# Back pressure of gas swept ahead of a circular bonding front

**Statement.** Two wafers of radius $R$ are bonded inside a circle of radius $a$, whose edge moves outward at speed $V$. Ahead of it, for $a<r<R$, the gap is held at the uniform height $H$. The gas in the gap leaves at the rim, where the pressure is the ambient value $p_0$. The overpressure at the front is

$$\Delta p_a=p(a)-p_0=\frac{12\mu V a}{H^2}\ln\frac{R}{a},$$

where $\mu$ is the viscosity of the gas. At fixed $V$, $H$ and $R$ it is largest when the front passes

$$a_*=\frac{R}{e},\qquad \Delta p_*=\frac{12\mu V R}{e\,H^2}.$$

**Premises.** The gas is Newtonian, with constant viscosity and density. It does not slip on the wafers, and its inertia is neglected. The wafers have no lateral velocity. The gap is zero for $r<a$ and jumps to $H$ at the front. Both $a$ and $R-a$ are much larger than $H$, and the end zones at the front and at the rim, with widths of order $H$, are left out.

**Conventions.** The coordinate $z$ runs across the gap from $0$ to $H$. The radial velocity $u$ and the flux $q$ are positive outward. The flux is the volume of gas per unit time and per unit length of circumference. Overpressure is pressure minus $p_0$.

## Problem 1. Flow law of the gap

Find the relation between the flux $q$ and the pressure gradient for radial flow between two wafers at rest.

**Solution.** The relation is

$$q=-\frac{H^3}{12\mu}\frac{dp}{dr}.$$

*Proof.* Outside the end zones the flow is taken as purely radial. Incompressibility then requires

$$\frac{1}{r}\frac{\partial (ru)}{\partial r}=0,$$

so $ru$ depends on $z$ alone. Without inertia, the radial momentum balance is

$$\frac{\partial p}{\partial r}=\mu\left[\frac{\partial}{\partial r}\left(\frac1r\frac{\partial (ru)}{\partial r}\right)+\frac{\partial^2u}{\partial z^2}\right].$$

The first term in the bracket vanishes by incompressibility. The vertical balance contains no velocity and gives $\partial p/\partial z=0$, so $p$ depends on $r$ alone. What remains is

$$\mu\frac{\partial^2u}{\partial z^2}=\frac{dp}{dr}.$$

Two integrations over $z$, with $u=0$ at $z=0$ and at $z=H$, give the parabola

$$u=-\frac{1}{2\mu}\frac{dp}{dr}\,z(H-z).$$

Since $\int_0^H z(H-z)\,dz=H^3/6$, the flux $q=\int_0^H u\,dz$ has the stated form. ∎

## Problem 2. Flux set by the moving front

Find $q(r)$ ahead of the front from the conservation of gas volume.

**Solution.** The flux and the velocity averaged over the gap are

$$q(r)=\frac{VHa}{r},\qquad \bar u(r)=\frac{q}{H}=\frac{Va}{r}.$$

*Proof.* Consider the gas between the front and a fixed circle of radius $r>a$. Its volume is

$$\Omega=\pi(r^2-a^2)H.$$

The circle and the gap height are fixed, while $da/dt=V$. Therefore

$$\frac{d\Omega}{dt}=-2\pi aHV.$$

No gas enters the bonded disc, and the density is constant. The lost volume therefore crosses the outer circle at the rate $2\pi r q$:

$$2\pi r q=2\pi aHV.$$

Division by $2\pi r$ gives $q$, and division by $H$ gives $\bar u$. At $r=a$ the average velocity equals $V$, so the gas next to the front moves on average with it. ∎

## Problem 3. Pressure ahead of the front

Find the overpressure at every radius between the front and the rim, and its value at the front.

**Solution.** For $a\le r\le R$,

$$p(r)-p_0=\frac{12\mu Va}{H^2}\ln\frac{R}{r},\qquad \Delta p_a=\frac{12\mu Va}{H^2}\ln\frac{R}{a}.$$

*Proof.* Inserting the flux $VHa/r$ into the flow law gives

$$\frac{dp}{dr}=-\frac{12\mu}{H^3}\,\frac{VHa}{r}=-\frac{12\mu Va}{H^2\,r}.$$

Integration from $r$ to the rim, with $p(R)=p_0$, yields

$$p(r)-p_0=\frac{12\mu Va}{H^2}\int_r^R\frac{ds}{s}=\frac{12\mu Va}{H^2}\ln\frac Rr.$$

The gradient is negative, so the pressure is highest at the front. Setting $r=a$ gives $\Delta p_a$. ∎

Two factors compete as the front advances. The displaced volume per unit time grows in proportion to $a$, while the logarithm, which measures the remaining path to the rim, falls to zero at $a=R$.

## Problem 4. Front radius of highest overpressure

At fixed $\mu$, $V$, $H$ and $R$, find the front radius at which $\Delta p_a$ is largest, the value there, and the shape of the maximum.

**Solution.** The maximum lies at $a_*=R/e$ and has the value $\Delta p_*=12\mu VR/(eH^2)$. For a small relative displacement $\delta$ of the front, with $a=a_*(1+\delta)$,

$$\frac{\Delta p_a}{\Delta p_*}=1-\frac{\delta^2}{2}+O(\delta^3).$$

*Proof.* Differentiation with respect to the front radius gives

$$\frac{d\,\Delta p_a}{da}=\frac{12\mu V}{H^2}\left(\ln\frac Ra-1\right).$$

The bracket is positive for $a<R/e$ and negative for $a>R/e$. The overpressure thus rises up to $R/e$ and falls afterwards, which makes this point the maximum over $0<a<R$. There $\ln(R/a_*)=1$, and the value follows.

With $a=a_*(1+\delta)$ the logarithm is $1-\ln(1+\delta)$, so

$$\frac{\Delta p_a}{\Delta p_*}=(1+\delta)\left[1-\ln(1+\delta)\right].$$

Inserting $\ln(1+\delta)=\delta-\delta^2/2+O(\delta^3)$ gives the stated expansion. ∎

## Problem 5. Work spent on the gas

Find the viscous power in the gap, show that it equals the power delivered at the front, and express it as work per newly bonded area.

**Solution.** The power and the work per newly bonded area are

$$P=\frac{24\pi\mu V^2a^2}{H}\ln\frac Ra=2\pi aHV\,\Delta p_a,\qquad w=H\,\Delta p_a.$$

*Proof.* The shear rate $\partial u/\partial z$ is of order $\bar u/H$, and the in-plane strain rates are of order $\bar u/r$. Their ratio is of order $H/r$, so to leading order the dissipation per unit wafer area comes from the shear. With the parabolic profile it is

$$\int_0^H\mu\left(\frac{\partial u}{\partial z}\right)^2dz=\frac{H^3}{12\mu}\left(\frac{dp}{dr}\right)^2=\frac{12\mu q^2}{H^3}.$$

Inserting $q=VHa/r$ and integrating over the open ring gives

$$P=\int_a^R\frac{12\mu V^2a^2}{H\,r^2}\,2\pi r\,dr=\frac{24\pi\mu V^2a^2}{H}\ln\frac Ra.$$

The front displaces the volume $2\pi aHV$ per unit time against the overpressure $\Delta p_a$. The product of these two quantities is the same power. The bonded area grows at the rate $2\pi aV$, and dividing $P$ by this rate gives $w=H\Delta p_a$. ∎

At $a=R/e$ this work reaches its largest value, $w_*=12\mu VR/(eH)$.

## Problem 6. Force that drives the wafers apart

The outer faces of the wafers are at $p_0$. Find the force $F$ of the overpressure on one wafer, and decide whether it peaks together with $\Delta p_a$.

**Solution.** With $x=a/R$,

$$F=\frac{6\pi\mu VR^3}{H^2}\,\phi(x),\qquad \phi(x)=x\left(1-x^2+2x^2\ln x\right).$$

The force peaks at $x_F=$ 0.3860, after the front has passed the radius of highest overpressure.

*Proof.* The force is the integral of the overpressure over the open ring:

$$F=\frac{24\pi\mu Va}{H^2}\int_a^R r\ln\frac Rr\,dr.$$

Integration by parts gives

$$\int_a^R r\ln\frac Rr\,dr=\frac{R^2-a^2}{4}-\frac{a^2}{2}\ln\frac Ra,$$

and the substitution $a=xR$ produces the stated form. Its derivative is

$$\phi'(x)=1-x^2+6x^2\ln x.$$

To count the zeros of $\phi'$, differentiate once more: $\phi''(x)=4x(1+3\ln x)$. Hence $\phi'$ falls from $1$ at $x\to0$ until $x=e^{-1/3}$, and then rises to $0$ at $x=1$. It is therefore negative at $e^{-1/3}$ and has one zero inside the interval $0<x<1$, where it changes from positive to negative. This zero is the maximum of $F$.

At the pressure maximum, $\phi'(1/e)=1-7/e^2>0$. The force is still rising there, so $x_F>1/e$. ∎

The force peaks slightly later in the sweep than the overpressure at the front. Both are plotted against $x=a/R$ at fixed $\mu$, $V$, $H$ and $R$, each divided by its own maximum, and the vertical lines mark $1/e=$ 0.368 and $x_F=$ 0.386.

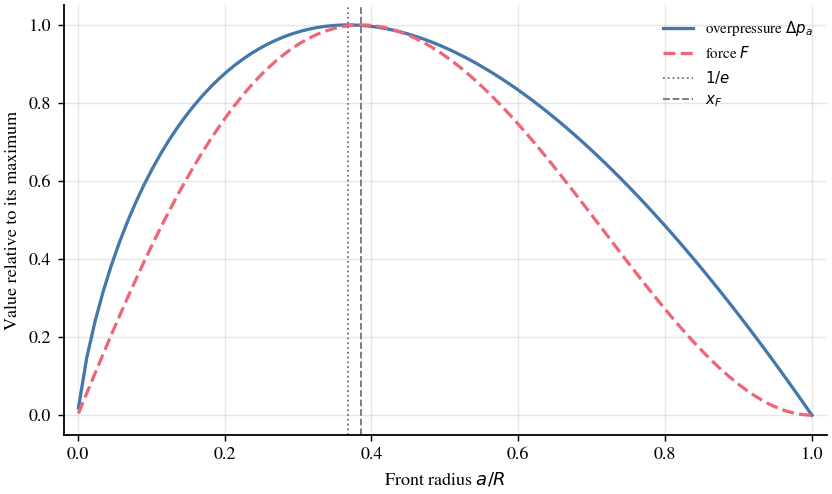

## Problem 7. InP on silicon in helium

An InP wafer of diameter 150 mm is bonded to a silicon wafer of the same diameter in helium process gas. The front starts at the centre and moves at a constant 20 mm/s, with the gap ahead of it held at 20 µm. The model gas has an assumed viscosity of 2 × 10⁻⁵ Pa s and an assumed ambient pressure of 100 kPa. Find the highest overpressure, when it occurs, and the associated work and force.

**Solution.** The highest overpressure is 331 Pa. It occurs at a front radius of 27.6 mm, at a time 1.38 s after the start.

*Calculation.* The wafer radius is half the diameter, $R=$ 75 mm. The radius of highest overpressure is $a_*=R/e$, and the constant speed gives the time $t_*=a_*/V$. The pressure follows from

$$\Delta p_*=\frac{12\mu VR}{e\,H^2}.$$

The work per newly bonded area at this moment is $w_*=H\Delta p_*=$ 6.62 mJ/m². The force on one wafer is 1.74 N. It reaches its own maximum, 1.74 N, at the front radius $x_FR=$ 29.0 mm.

The formulas for $\Delta p_a$ and $F$ give the course of the sweep:

| Front radius (mm) | Overpressure at front (Pa) | Force on one wafer (N) |
|---:|---:|---:|
| 10 | 242 | 0.965 |
| 20 | 317 | 1.57 |
| 27.6 | 331 | 1.74 |
| 29.0 | 331 | 1.74 |
| 40 | 302 | 1.52 |
| 60 | 161 | 0.473 |

*Check of the premises.* At every tabulated front, $H$ is less than 1/100 of both $a$ and $R-a$. For an ideal gas at uniform temperature, density is proportional to pressure. The relative density difference between front and rim is then $\Delta p_a/p_0$, whose largest value is 0.331 %. This is below 1/100, in line with the premise of constant density.

These values belong to the model gas with the assumed viscosity. The overpressure is proportional to $\mu V$ and to $1/H^2$: at the same speed and viscosity, half the gap gives four times the overpressure. No elastic constant of InP or silicon enters, because the gap height and the front speed are prescribed. ∎